# The maximum return energy of the three-step model

## Problem 1. An electron set free in the field

**Lecturer:** An electron of charge $-e$ and mass $m$ is bound with energy $-I_p$ to an ion at the origin. A laser field $F\cos\omega t$, with constant amplitude $F>0$, points along $x$. We write the phase as $\varphi=\omega t$, in radians unless a degree sign is shown. The three-step model consists of three premises.

1. **Release.** At any phase $\varphi_0$ the electron may become free, at $x=0$ and with zero velocity.
2. **Flight.** It then obeys Newton's nonrelativistic equation in a spatially uniform electric field. The force of the ion and the magnetic force are left out.
3. **Recombination.** If it comes back to $x=0$, it may drop into the level it left, taken as unshifted by the field, and give the whole energy difference to one photon.

Find the velocity, the position and the kinetic energy during the flight.

**Solution**

**Student:** The equation of motion is $m\ddot x=-eF\cos\omega t$. I define the length $a=eF/(m\omega^2)$ and integrate twice from the moment of release:

$$v=a\omega(\sin\varphi_0-\sin\varphi),\qquad x=a\,g,\qquad g=\cos\varphi-\cos\varphi_0+(\varphi-\varphi_0)\sin\varphi_0. \tag{1}$$

**Lecturer:** The velocity is a constant drift $a\omega\sin\varphi_0$ plus an oscillation. The mean kinetic energy of the oscillation by itself is the ponderomotive energy $U_p$. In terms of it, the kinetic energy $K=mv^2/2$ is

$$K=2U_p(\sin\varphi-\sin\varphi_0)^2,\qquad U_p=\frac{ma^2\omega^2}{4}=\frac{e^2F^2}{4m\omega^2}. \tag{2}$$

**Student:** Then the largest energy can be read off already. Release at $\varphi_0=-\pi/2$ gives $K=8U_p$ at $\varphi=\pi/2$. Why is that not the answer?

**Lecturer:** Because the third step requires the electron to be at the ion. We need (2) at a return phase $\varphi_r>\varphi_0$, where $g=0$:

$$\cos\varphi_r-\cos\varphi_0+(\varphi_r-\varphi_0)\sin\varphi_0=0. \tag{3}$$

## Problem 2. Which electrons come back?

**Lecturer:** Find the release phases for which (3) has a solution, and show how the first return moves when the release is delayed. Shifting both phases by $\pi$ reverses $g$ and leaves $K$ unchanged, so it suffices to treat the half cycle $-\pi/2\le\varphi_0<\pi/2$, which has the crest of the field at its centre.

**Solution**

**Student:** The force reverses every half cycle. I would expect it to bring every electron back.

**Lecturer:** The drift does not reverse. Take a release before the crest, $\varphi_0=-\beta$ with $0<\beta\le\pi/2$. The slope

$$\frac{\partial g}{\partial\varphi}=\sin\varphi_0-\sin\varphi$$

is negative from the release until $\varphi=\pi+\beta$, so $g$ is negative over that stretch. From then on $\varphi+\beta>1$, and

$$g=\cos\varphi-\cos\beta-(\varphi+\beta)\sin\beta<1-\cos\beta-\sin\beta\le0.$$

These electrons never return, and your electron with $8U_p$ is one of them.

**Student:** At the crest itself, $g=\cos\varphi-1$. That electron returns after each full period, but with zero velocity. So the candidates are the releases with $0<\varphi_0<\pi/2$.

**Lecturer:** For those, $g$ falls from zero until $\varphi=\pi-\varphi_0$, where the electron turns round at the distance

$$x_{\max}=a\,[\,2\cos\varphi_0-(\pi-2\varphi_0)\sin\varphi_0\,]. \tag{4}$$

Then $g$ rises strictly until $\varphi=2\pi+\varphi_0$, where it has the positive value $2\pi\sin\varphi_0$. It therefore crosses zero exactly once within one period of the release, and with positive slope. We call this crossing the first return.

**Student:** And I suppose a later release gives a later return.

**Lecturer:** Differentiate (3). Since $\partial g/\partial\varphi_0=(\varphi-\varphi_0)\cos\varphi_0$,

$$\frac{d\varphi_r}{d\varphi_0}=-\frac{(\varphi_r-\varphi_0)\cos\varphi_0}{\sin\varphi_0-\sin\varphi_r}<0. \tag{5}$$

The numerator is positive, and the denominator is the positive slope at the crossing. An electron released later comes back earlier.

## Problem 3. The energy as a function of the travel time

**Lecturer:** Express the release phase and the return energy through the travel phase $\tau=\varphi_r-\varphi_0$.

**Solution**

**Student:** Equation (3) contains $\varphi_r$ both inside and outside a cosine. How am I to isolate it?

**Lecturer:** Prescribe $\tau$ and solve for $\varphi_0$ instead. Put $\varphi_r=\varphi_0+\tau$ and expand the cosine. This gives $(\tau-\sin\tau)\sin\varphi_0=(1-\cos\tau)\cos\varphi_0$, or

$$\tan\varphi_0=\frac{1-\cos\tau}{\tau-\sin\tau}. \tag{6}$$

For $0<\tau<2\pi$ the right side is positive and fixes one $\varphi_0$ between $0$ and $\pi/2$. By Problem 2, each such $\varphi_0$ has one return with $\tau$ in that range. The travel phase therefore labels the first returns one to one.

**Student:** The energy still contains two phases.

**Lecturer:** Introduce half the travel phase and the midpoint of the flight,

$$\theta=\frac{\varphi_r-\varphi_0}{2},\qquad\sigma=\frac{\varphi_r+\varphi_0}{2},$$

together with the abbreviations

$$s=\sin\theta,\qquad b=\frac{\sin\theta}{\theta}-\cos\theta.$$

Now use $\cos\varphi_r-\cos\varphi_0=-2s\sin\sigma$ and $\sin\varphi_0=\sin\sigma\cos\theta-s\cos\sigma$ in (3).

**Student:** After division by $-2\theta$, the return condition becomes

$$b\sin\sigma+s\cos\sigma=0. \tag{7}$$

The functions $s$ and $b$ cannot vanish together for $\theta>0$, because $s=0$ makes $b=\pm1$. Hence $\cos^2\sigma=b^2/(s^2+b^2)$. The difference of sines in (2) is $\sin\varphi_r-\sin\varphi_0=2s\cos\sigma$, so

$$\frac{K}{U_p}=8s^2\cos^2\sigma=\frac{8s^2b^2}{s^2+b^2}. \tag{8}$$

**Lecturer:** This holds for every return, and the first returns are those with $0<\theta<\pi$. The right side depends on $\theta$ alone. Amplitude and frequency enter the return energy through $U_p$, so the maximum of $K/U_p$ is a pure number.

## Problem 4. Short and long trajectories

**Lecturer:** Show that the energy of the first returns has a single maximum, and count the first returns that reach a given lower energy.

**Solution**

**Student:** Equation (8) gives $K\le8U_ps^2$, so the energy tends to zero at $\theta=0$ and at $\theta=\pi$. But a curve that vanishes at both ends could have several humps. What excludes them?

**Lecturer:** The convexity of the reciprocal. First note that

$$\theta\,b=\int_0^\theta y\sin y\,dy,$$

so $b$ is positive on $0<\theta<\pi$, as is $s$. There we can define

$$f(\theta)=\frac{8U_p}{K}=\frac1{s^2}+\frac1{b^2}. \tag{9}$$

Let a prime denote $d/d\theta$. The first term has the second derivative $2(1+3\cot^2\theta)/s^2$, which is positive. For the second term, differentiate the definition of $b$:

$$b'=s-\frac b\theta,\qquad b''=\left(\frac2{\theta^2}-1\right)b.$$

These give

$$\left(\frac1{b^2}\right)''=\frac2{b^2}\left[3\left(\frac sb-\frac1\theta\right)^2+1-\frac2{\theta^2}\right].$$

**Student:** For $\theta>\pi/2$ the bracket is positive, since $\theta^2>2$ there. At small $\theta$, though, the last term is large and negative.

**Lecturer:** For $\theta\le\pi/2$ we have $\sin y\le s$ under the integral, so $\theta b\le s\theta^2/2$. This means $s/b\ge2/\theta$, and the bracket is at least

$$\frac3{\theta^2}+1-\frac2{\theta^2}=1+\frac1{\theta^2}>0.$$

Thus $f$ is strictly convex on the whole interval and diverges at both ends. It has a single stationary point $\theta_*$, which is its minimum.

**Student:** Then $K$ rises strictly from zero to a maximum $K_{\max}$ at $\theta_*$ and falls strictly back to zero. Every energy with $0<K<K_{\max}$ belongs to exactly two first returns for each half cycle of release phases.

**Lecturer:** The one with $\theta<\theta_*$ is called the short trajectory, and the one with $\theta>\theta_*$ the long trajectory. By (5), the short trajectory starts later and returns earlier than the long one. Along the short branch the energy increases with the return time, and along the long branch it decreases. The two branches meet at $K_{\max}$.

## Problem 5. The height of the maximum

**Lecturer:** Find $K_{\max}$ and its release and return phases. Then decide whether any later return can exceed it.

**Solution**

**Student:** Differentiating (9) gives

$$f'=-\frac{2\,(b^3\cos\theta+s^3b')}{s^3b^3}.$$

I do not see where that vanishes.

**Lecturer:** Substitute $\cos\theta=s/\theta-b$ and $b'=s-b/\theta$. The bracket becomes $s^4-b^4+(sb/\theta)(b^2-s^2)$, which factorises:

$$f'=\frac{2\,(b^2-s^2)\,(s^2+b^2-sb/\theta)}{s^3b^3}.$$

So $f$ is stationary where $b=s$. The difference $b-s$ equals $2/\pi-1<0$ at $\theta=\pi/2$ and equals $1$ at $\theta=\pi$, so it has a zero in between. By Problem 4 there is no other stationary point. Written out, the condition is

$$\theta_*(\sin\theta_*+\cos\theta_*)=\sin\theta_*, \tag{10}$$

and its numerical root is $\theta_*$ = 2.0428.

**Student:** With $b=s$, equation (8) collapses to

$$K_{\max}=4\sin^2\theta_*\;U_p=3.173\,U_p. \tag{11}$$

Equation (7) becomes $\tan\sigma=-1$. Since $\sigma=\varphi_0+\theta$ lies between $0$ and $3\pi/2$, the midpoint is $\sigma=3\pi/4$. The two phases are therefore

$$\varphi_0^*=\frac{3\pi}4-\theta_*,\qquad\varphi_r^*=\frac{3\pi}4+\theta_*. \tag{12}$$

The electron leaves at 18.0°, just after the crest, and returns at 252.0°. Its flight lasts 0.650 of a period.

I am not yet convinced that this is the overall maximum. Equation (6) also has solutions for $\tau>2\pi$, in which the electron passes the ion again, and your convexity argument stops at $\theta=\pi$.

**Lecturer:** Equation (8) covers those returns too. Apply the inequality $4s^2b^2\le(s^2+b^2)^2$ to it:

$$\frac K{U_p}\le2(s^2+b^2)=2\left(1-\frac{\sin2\theta}{\theta}+\frac{\sin^2\theta}{\theta^2}\right).$$

For $\theta\ge\pi$ the right side is at most $2(1+1/\pi+1/\pi^2)$ = 2.84, which is below 3.17. So (11) is the maximum over all returns. Below that bound, later returns can add to the two trajectories of Problem 4. Between that bound and $K_{\max}$, the short and the long trajectory are the complete set.

The plot below shows the return energy (8) and its upper bound $2(s^2+b^2)$ against the travel time in laser periods, $\theta/\pi$. The first hump holds the first returns, with the short trajectories to the left of $\theta_*/\pi$ = 0.650 and the long ones to the right, and it touches the bound at its peak, $K_{\max}=3.17\,U_p$. The humps beyond one period belong to the later returns, and all of them are lower.

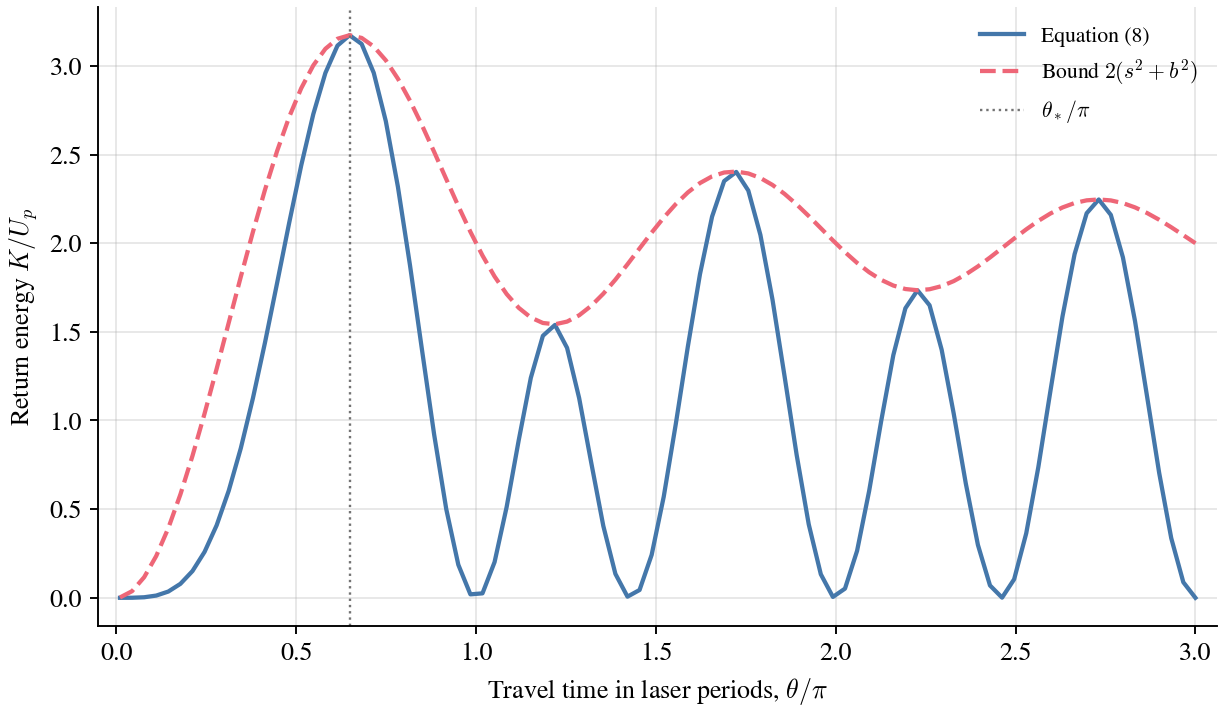

## Problem 6. From return energy to harmonic cutoff

**Lecturer:** Find the largest photon energy of the model and the positions of the spectral lines. Then, for release phases near $\varphi_0^*$, determine to first order how the maximum return energy depends on the premise that the flight starts at the origin.

**Solution**

**Student:** The potential energy of the electron in the laser field is $eFx\cos\varphi$, which vanishes at the origin. The returning electron thus has energy $K$ and drops to $-I_p$. A photon of angular frequency $\Omega$ carries off $\hbar\Omega=I_p+K$, and the cutoff is

$$\hbar\Omega_c=I_p+K_{\max}=I_p+3.17\,U_p. \tag{13}$$

But $K$ varies continuously with the release phase. Where do harmonics come from?

**Lecturer:** From the repetition of the process. Add the premise that the target is symmetric under inversion and that its response is steady, each half cycle being the mirror image of the one before. The radiating dipole then obeys $d(t+\pi/\omega)=-d(t)$. It has the period $2\pi/\omega$, so it is a Fourier series of terms $d_q\exp(-iq\omega t)$ with integer $q$. A shift by half a period multiplies each term by $(-1)^q$, which forces the even terms to vanish. The lines lie at odd multiples of $\hbar\omega$, and (13) corresponds to the order $q_c=\Omega_c/\omega$.

**Student:** I still object to the first premise. The bound electron has energy $-I_p$, yet you start it at rest at the origin, with energy zero. If it keeps its energy, it should start where $eFx\cos\varphi_0=-I_p$.

**Lecturer:** Then change the starting point, admit only release phases near $\varphi_0^*$, and keep the other two premises. Since $eFa=4U_p$, your starting point is

$$x=-\frac{a\,\varepsilon}{\cos\varphi_0},\qquad\varepsilon=\frac{I_p}{4U_p}.$$

The velocity in (1) and the energy (2) are unchanged, but arrival at the ion now requires $g=\varepsilon/\cos\varphi_0$. We treat $\varepsilon/\cos\varphi_0$ as small. At fixed release phase and to first order, the return is delayed by

$$\delta\varphi_r=\frac{\varepsilon}{\cos\varphi_0\,(\sin\varphi_0-\sin\varphi_r)}.$$

By (2), the energy changes by

$$\delta K=4U_p(\sin\varphi_r-\sin\varphi_0)\cos\varphi_r\;\delta\varphi_r=-I_p\,\frac{\cos\varphi_r}{\cos\varphi_0}.$$

**Student:** The best release phase moves as well.

**Lecturer:** It does, but $K$ is stationary in $\varphi_0$ at the maximum, so that shift first contributes in second order. From (12), $\varphi_r^*=3\pi/2-\varphi_0^*$, and hence $\cos\varphi_r^*=-\sin\varphi_0^*$. The maximum near $\varphi_0^*$ rises by

$$\delta K_{\max}=I_p\tan\varphi_0^*=0.324\,I_p. \tag{14}$$

For these release phases and to this order, your starting point leaves the coefficient of $U_p$ as it is and adds a term proportional to $I_p$. Equation (13) is the result for release at the origin.

## Problem 7. Nitrogen in an infrared field

**Lecturer:** Nitrogen, N₂, is driven at a wavelength $\lambda$ = 1300 nm and a cycle-averaged intensity $I_L$ = 10¹⁴ W/cm². Take the light as a linearly polarised plane wave in vacuum, so that $I_L=\epsilon_0cF^2/2$, with $\epsilon_0$ the vacuum permittivity and $c$ the speed of light. Represent the molecule by a model with inversion symmetry and one bound level, with an assumed binding energy $I_p$ = 16 eV. Find the maximum return energy, the cutoff, and the two first returns that feed harmonic 51.

**Solution**

**Student:** The frequency $\omega=2\pi c/\lambda$ gives a photon energy of 0.954 eV and a period of 4.34 fs. The intensity gives $F$ = 27.4 V/nm, and so $a$ = 2.30 nm. Inserting $F$ and $\omega$ in (2), I get

$$U_p=\frac{e^2I_L\lambda^2}{8\pi^2\epsilon_0mc^3},$$

which is 15.8 eV. By (11), the maximum return energy is 50.1 eV. With that much energy, how large is the magnetic force that we dropped?

**Lecturer:** In a plane wave the magnetic field is the electric field divided by $c$, so the ratio of the two forces is at most $|v|/c$. Equation (1) gives $|v|\le2a\omega$, which bounds that ratio by 0.0222 on all our paths.

**Student:** Nothing in these numbers refers to nitrogen.

**Lecturer:** Under our three premises the return energy is independent of the target, which enters the cutoff through $I_p$. With the assumed value, (13) gives 66.1 eV, or a wavelength of 18.8 nm. The cutoff order is $q_c$ = 69.3, so the highest odd harmonic below it has order 69. These figures belong to the model molecule, and a change in the assumed $I_p$ moves its cutoff energy by the same amount.

**Student:** Harmonic 51 has a photon energy of 48.6 eV. It needs a return energy of 32.6 eV, which is 2.07 times $U_p$ and thus below the maximum. I solve (8) for $\theta$ once on each side of $\theta_*$. Then (6) with $\tau=2\theta$ gives the release phase, $\varphi_0+2\theta$ is the return phase, $2\theta/\omega$ is the travel time, and (4) gives the greatest distance from the ion.

| Trajectory | Photon energy (eV) | Release phase | Return phase | Travel time (fs) | Greatest distance (nm) |
|---|---|---|---|---|---|
| Short | 48.6 | 35.0° | 206.3° | 2.06 | 1.23 |
| Cutoff | 66.1 | 18.0° | 252.0° | 2.82 | 2.59 |
| Long | 48.6 | 6.5° | 295.2° | 3.48 | 3.82 |

The short trajectory starts last and returns first, as (5) requires. For my displaced starting point, $\varepsilon$ = 0.253, and the first-order term (14) would add 5.19 eV to the maximum near $\varphi_0^*$.

**Lecturer:** For release at the origin, the electron returns with at most $K_{\max}=3.17\,U_p$, which in this field is 50.1 eV. The harmonic cutoff of the model molecule is $I_p+K_{\max}$ = 66.1 eV.